# Peripheral surface recombination and the gain of a 4H-SiC bipolar transistor

An npn transistor loses electrons at the exposed base surface beside its emitter. This guide derives the resulting term in $1/\beta$, shows when it is linear in the emitter's perimeter-to-area ratio $P/A$, and finds the effective length of surface that takes part. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

The base is a flat layer of thickness $W_B$. The depth $y$ runs from its top face, $y=0$, to the edge of the collector depletion layer, $y=W_B$. The emitter covers an area $A$ with perimeter $P$ on the top face. The rest of that face is exposed base under thermal oxide.

1. The base is uniformly doped, quasi-neutral and in low injection. Electrons move by diffusion with an isotropic constant $D_n$. Let $n$ be the excess electron density.
2. Under the emitter $n=n_0$ everywhere, so no lateral voltage drop changes the injection. At the reverse-biased collector $n=0$.
3. The oxide interface has a constant surface recombination velocity $s$. The electron flux into the surface is $D_n\,\partial n/\partial y$, so on the exposed face
$$D_n\frac{\partial n}{\partial y}=s\,n .$$
4. Electrons in the base volume have lifetime $\tau$. This loss is taken as too weak to change the density profile, so the profile obeys $\nabla^2 n=0$, and the volume loss is then computed from that profile.
5. The base current supplies recombination in the base volume and at its exposed surface. Hole injection into the emitter and recombination in the depletion layers are set to zero.
6. The exposed face extends far enough for $n$ to fall to zero before any base contact or outer edge is reached.

Currents are written as positive magnitudes, $q$ is the elementary charge, and $\beta=I_C/I_B$.

## 2. Reduce three dimensions to one

Near the emitter edge the electrons spread sideways, so the density depends on all three coordinates. The currents, however, need only its sum over each horizontal plane:
$$N(y)=\iint n(x,y,z)\,dx\,dz .$$

**Predict:** what shape does $N(y)$ have between the top face and the collector?

Integrate $\nabla^2 n=0$ over a plane at fixed $y$. By the divergence theorem, the two lateral second derivatives turn into lateral gradients at the far rim of the plane. These vanish by premise 6. What remains is
$$\frac{d^2N}{dy^2}=0 .$$

With $N(W_B)=0$ this gives a straight line,
$$N(y)=N(0)\left(1-\frac{y}{W_B}\right),$$
however strongly the electrons spread.

The value $N(0)$ has two parts. The emitter contributes $n_0A$. The exposed face contributes the integral of the surface density, which defines an effective length $L_s$:
$$\iint_{\text{exposed}} n(x,0,z)\,dx\,dz\equiv n_0PL_s .$$

Thus $L_s$ is the width of a strip around the emitter that would hold the same total if its density were $n_0$ throughout. Hence
$$N(0)=n_0\,(A+PL_s).$$

## 3. Write the three currents

The collector current is the diffusion current through the plane $y=W_B$:
$$I_C=-qD_n\left.\frac{dN}{dy}\right|_{W_B}=\frac{qD_nn_0}{W_B}(A+PL_s).$$

The volume recombination current is the stored charge divided by the lifetime:
$$I_V=\frac{q}{\tau}\int_0^{W_B}N(y)\,dy=\frac{qn_0W_B}{2\tau}(A+PL_s).$$

The surface recombination current follows from premise 3 and the definition of $L_s$:
$$I_S=q\,s\,n_0PL_s .$$

**Predict:** which of the ratios $I_V/I_C$ and $I_S/I_C$ depends on the emitter's shape?

In the first ratio the factor $A+PL_s$ cancels:
$$\frac{I_V}{I_C}=\frac{W_B^2}{2D_n\tau}\equiv\frac{1}{\beta_{\text{bulk}}}.$$

In the second it stays. Since $I_B=I_V+I_S$,
$$\boxed{\frac1\beta=\frac{1}{\beta_{\text{bulk}}}+\frac{sW_B}{D_n}\,\frac{L_sP/A}{1+L_sP/A}}$$

The density $n_0$ has cancelled, and the emitter bias with it. The denominator comes from electrons that leave the emitter near its edge, travel beneath the exposed face and still reach the collector.

When $L_sP/A\ll1$, the denominator tends to 1 and the linear law appears:
$$\frac1\beta\simeq\frac{1}{\beta_{\text{bulk}}}+\frac{s\,L_s\,W_B}{D_n}\,\frac PA .$$

To use it, we need $L_s$.

## 4. Find the density along the exposed surface

Add one more premise.

7. Every element of the perimeter behaves like a long straight edge. Opposite edges do not influence each other, and corners have no separate contribution.

Take a cross-section perpendicular to the edge, with the emitter at $x<0$ and the exposed face at $x>0$. Begin with the limit $s\to0$ and write $f=n/n_0$. The conditions are:

- $f=1$ on the emitter, $y=0$, $x<0$;
- $\partial f/\partial y=0$ on the exposed face, $y=0$, $x>0$;
- $f=0$ at the collector, $y=W_B$;
- $\nabla^2f=0$ in between, with $f$ bounded.

The solution is
$$f(x,y)=\frac2\pi\,\mathrm{Re}\,\arcsin\!\left[e^{-\pi(x+iy)/(2W_B)}\right],$$
with the principal branch of the arcsine.

**Predict:** how can each condition be checked without differentiating twice?

- *Laplace's equation.* For $0<y<W_B$ the argument of the arcsine lies in the fourth quadrant, away from the branch cuts. The function is analytic in $x+iy$ there, so its real part is harmonic.
- *Collector.* At $y=W_B$ the argument is $-it$ with $t>0$. The arcsine is then purely imaginary, so $f=0$.
- *Emitter.* At $y=0$, $x<0$ the argument is real and larger than 1. The real part of the arcsine is $\pi/2$, so $f=1$.
- *Exposed face.* At $y=0$, $x>0$ the function is real along the real axis, and so is its complex derivative $g'$. The $y$-derivative of the real part is $-\mathrm{Im}\,g'=0$.
- *Boundedness.* For $x\to\infty$, $f\to0$. For $x\to-\infty$, $f\to1-y/W_B$, the one-dimensional profile under the emitter.

The bounded solution of this mixed boundary problem is unique, so this is the required one. Along the exposed face it reads
$$f(x,0)=\frac2\pi\arcsin\!\left(e^{-\pi x/(2W_B)}\right).$$

## 5. Integrate to obtain the effective length

Call the effective length in the limit $s\to0$ by the name $L_0$:
$$L_0=\int_0^\infty f(x,0)\,dx .$$

**Predict:** the problem contains a single length. What must $L_0$ be proportional to?

It must be proportional to $W_B$. To find the factor, set $\sin\theta=e^{-\pi x/(2W_B)}$. Then
$$dx=-\frac{2W_B}{\pi}\cot\theta\,d\theta ,$$
and $\theta$ runs from $\pi/2$ at $x=0$ down to 0 at $x=\infty$. Hence
$$L_0=\frac{4W_B}{\pi^2}\int_0^{\pi/2}\theta\cot\theta\,d\theta .$$

Integrate by parts, using $\cot\theta=\dfrac{d}{d\theta}\ln\sin\theta$:
$$\int_0^{\pi/2}\theta\cot\theta\,d\theta=\Big[\theta\ln\sin\theta\Big]_0^{\pi/2}-\int_0^{\pi/2}\ln\sin\theta\,d\theta=\frac{\pi}{2}\ln2 .$$

The bracket vanishes at both ends, and the last integral has the standard value $-\tfrac{\pi}{2}\ln2$. Therefore
$$\boxed{L_0=\frac{2\ln2}{\pi}\,W_B}$$

The factor is 0.441. Carriers spread sideways over a distance set by the base thickness, because the collector removes them from below.

## 6. Control the effect of a finite surface velocity

Surface recombination lowers the surface density, so $L_s$ differs from $L_0$. Define the dimensionless strength
$$\sigma=\frac{sW_B}{D_n}.$$

**Predict:** will a finite $\sigma$ make $L_s$ larger or smaller than $L_0$?

Let $f_s$ be the normalized density at finite $s$. It cannot be negative. A negative minimum would have to lie on the exposed face, where the density would rise on going into the base. The condition $\partial f_s/\partial y=(s/D_n)f_s$ would instead make it fall.

Now compare two harmonic functions:
$$d=f-f_s,\qquad p=1-\frac{y}{W_B}-f .$$

Both vanish on the emitter and at the collector. On the exposed face the outward normal points along $-y$, and there
$$-\frac{\partial d}{\partial y}=\frac{s}{D_n}f_s,\qquad p=1-f,\qquad -\frac{\partial p}{\partial y}=\frac1{W_B}.$$

Green's second identity says that the boundary integral of $d\,\partial_\nu p-p\,\partial_\nu d$ is zero, where $\partial_\nu$ is the outward derivative. The far ends contribute nothing, since $d$ and its gradient decay there while $p$ stays bounded. The emitter edge contributes nothing either. Near it, at distance $r$, both functions vary as $r^{1/2}$ and their gradients as $r^{-1/2}$, so the integral over a small arc of radius $r$ vanishes with $r$. What remains is
$$\int_0^\infty d\,dx=\sigma\int_0^\infty(1-f)\,f_s\,dx .$$

The left side is $L_0-L_s$. On the exposed face $0\le f\le1$ and $f_s\ge0$, so the right side lies between 0 and $\sigma L_s$. This gives
$$\frac{L_0}{1+\sigma}\le L_s\le L_0 .$$

So $L_s$ cannot exceed $L_0$, and the two agree when $\sigma\ll1$.

## 7. Assemble the gain law and its bounds

Let $\rho=L_0P/A$. The surface term of Section 3,
$$S=\sigma\,\frac{L_sP/A}{1+L_sP/A},$$
increases with $L_s$. Inserting the two bounds on $L_s$ gives
$$\frac{\sigma\rho}{1+\sigma+\rho}\le S\le\frac{\sigma\rho}{1+\rho}\le\sigma\rho .$$

The last member is the linear law with $L_s=L_0$. It exceeds $S$ by a factor of at most $1+\sigma+\rho$. For $\sigma\ll1$ and $\rho\ll1$ the result is therefore
$$\boxed{\frac1\beta\simeq\frac1{\beta_{\text{bulk}}}+\frac{sL_0W_B}{D_n}\frac PA=\frac{W_B^2}{2D_n\tau}+\frac{2\ln2}{\pi}\,\frac{sW_B^2}{D_n}\,\frac PA}$$

**Predict:** for emitters of different shape on the same base, what do the intercept and slope of $1/\beta$ against $P/A$ contain?

The intercept contains $\tau$ and the slope contains $s$. Both vary as $W_B^2/D_n$, so their ratio depends on neither $W_B$ nor $D_n$:
$$\frac{\text{slope}}{\text{intercept}}=\frac{4\ln2}{\pi}\,s\tau .$$

The lower bound on $S$ also limits the gain. Since $1/\beta\ge S$,
$$\beta\le\frac{1+\sigma+\rho}{\sigma\rho}$$
for every lifetime $\tau$ compatible with premise 4. A longer lifetime cannot lift the gain above this peripheral limit.

## 8. Numerical illustration

Consider a model npn transistor of the 4H-SiC kind, with a thermal oxide over the exposed base and one rectangular emitter finger of width $w=$ 10 µm. The remaining parameters are assumed, so the results belong to the model:

| Assumed quantity | Value |
|---|---|
| finger length $\ell$ | 500 µm |
| base thickness $W_B$ | 500 nm |
| diffusion constant $D_n$ | 8 cm²/s |
| base lifetime $\tau$ | 5 × 10⁻⁸ s |
| surface recombination velocity $s$ | 2 × 10⁴ cm/s |

**Step 1: geometry.** For a rectangle,
$$\frac PA=\frac{2(w+\ell)}{w\ell},$$
which is 2040 cm⁻¹. The effective length is $L_0=$ 221 nm.

**Step 2: dimensionless numbers.** These are $\sigma=$ 0.125 and $\rho=$ 0.0450. The linear law therefore overstates the surface term by at most 17 percent.

**Predict:** which loss is larger here, volume or surface?

**Step 3: the two losses.** The volume term is $1/\beta_{\text{bulk}}=$ 0.00313, so $\beta_{\text{bulk}}=$ 320. The linear surface term is $\sigma\rho=$ 0.00563. Even the lower bound on the surface term, 0.00481, exceeds the volume term, so the surface loss is larger.

**Step 4: the gain.** The linear law gives
$$\beta\simeq\left(\frac{1}{\beta_{\text{bulk}}}+\sigma\rho\right)^{-1},$$
which is 114. The bounds of Section 7 place the model's gain between 118 and 126. The linear value lies below this interval because it overstates the surface loss.

The perimeter-to-area ratio $P/A$ is varied in the plot of $1/\beta$, with $W_B=$ 500 nm, $D_n=$ 8 cm²/s, $\tau=$ 5 × 10⁻⁸ s and $s=$ 2 × 10⁴ cm/s held fixed. All three curves start from the volume term at $P/A=0$. As $P/A$ grows, the linear law rises increasingly above the two bounds, which bend over and enclose the model's value.

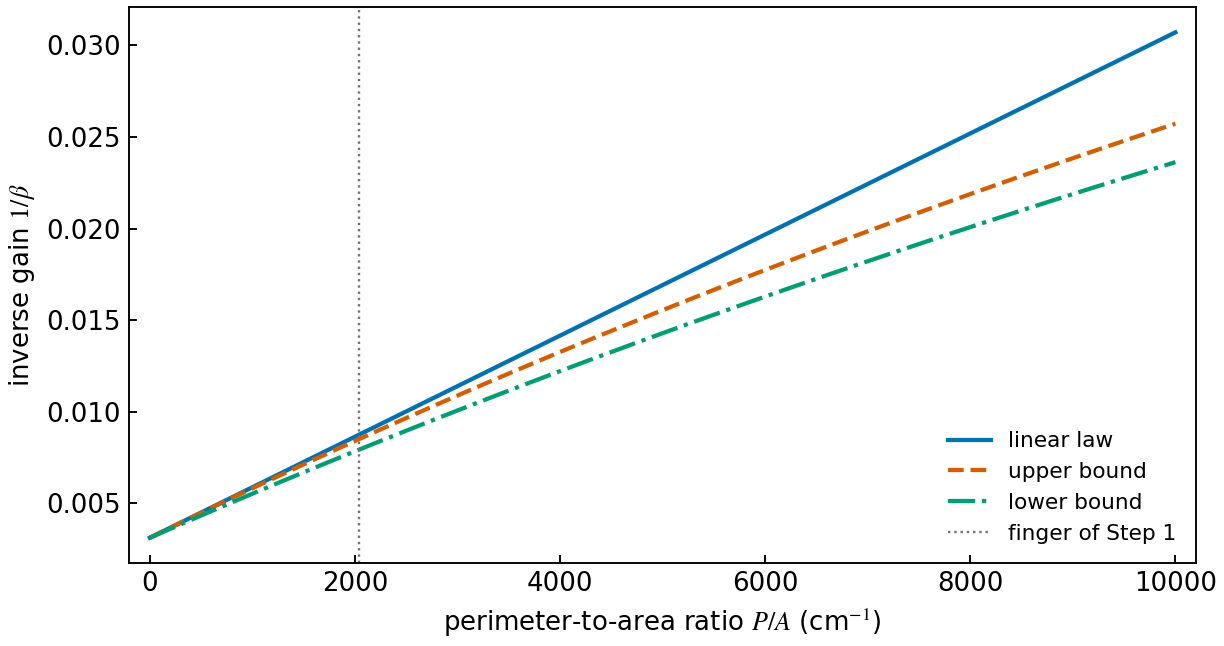

**Step 5: the peripheral limit.** With these values of $\sigma$ and $\rho$, the gain cannot exceed 208, however long the base lifetime is made.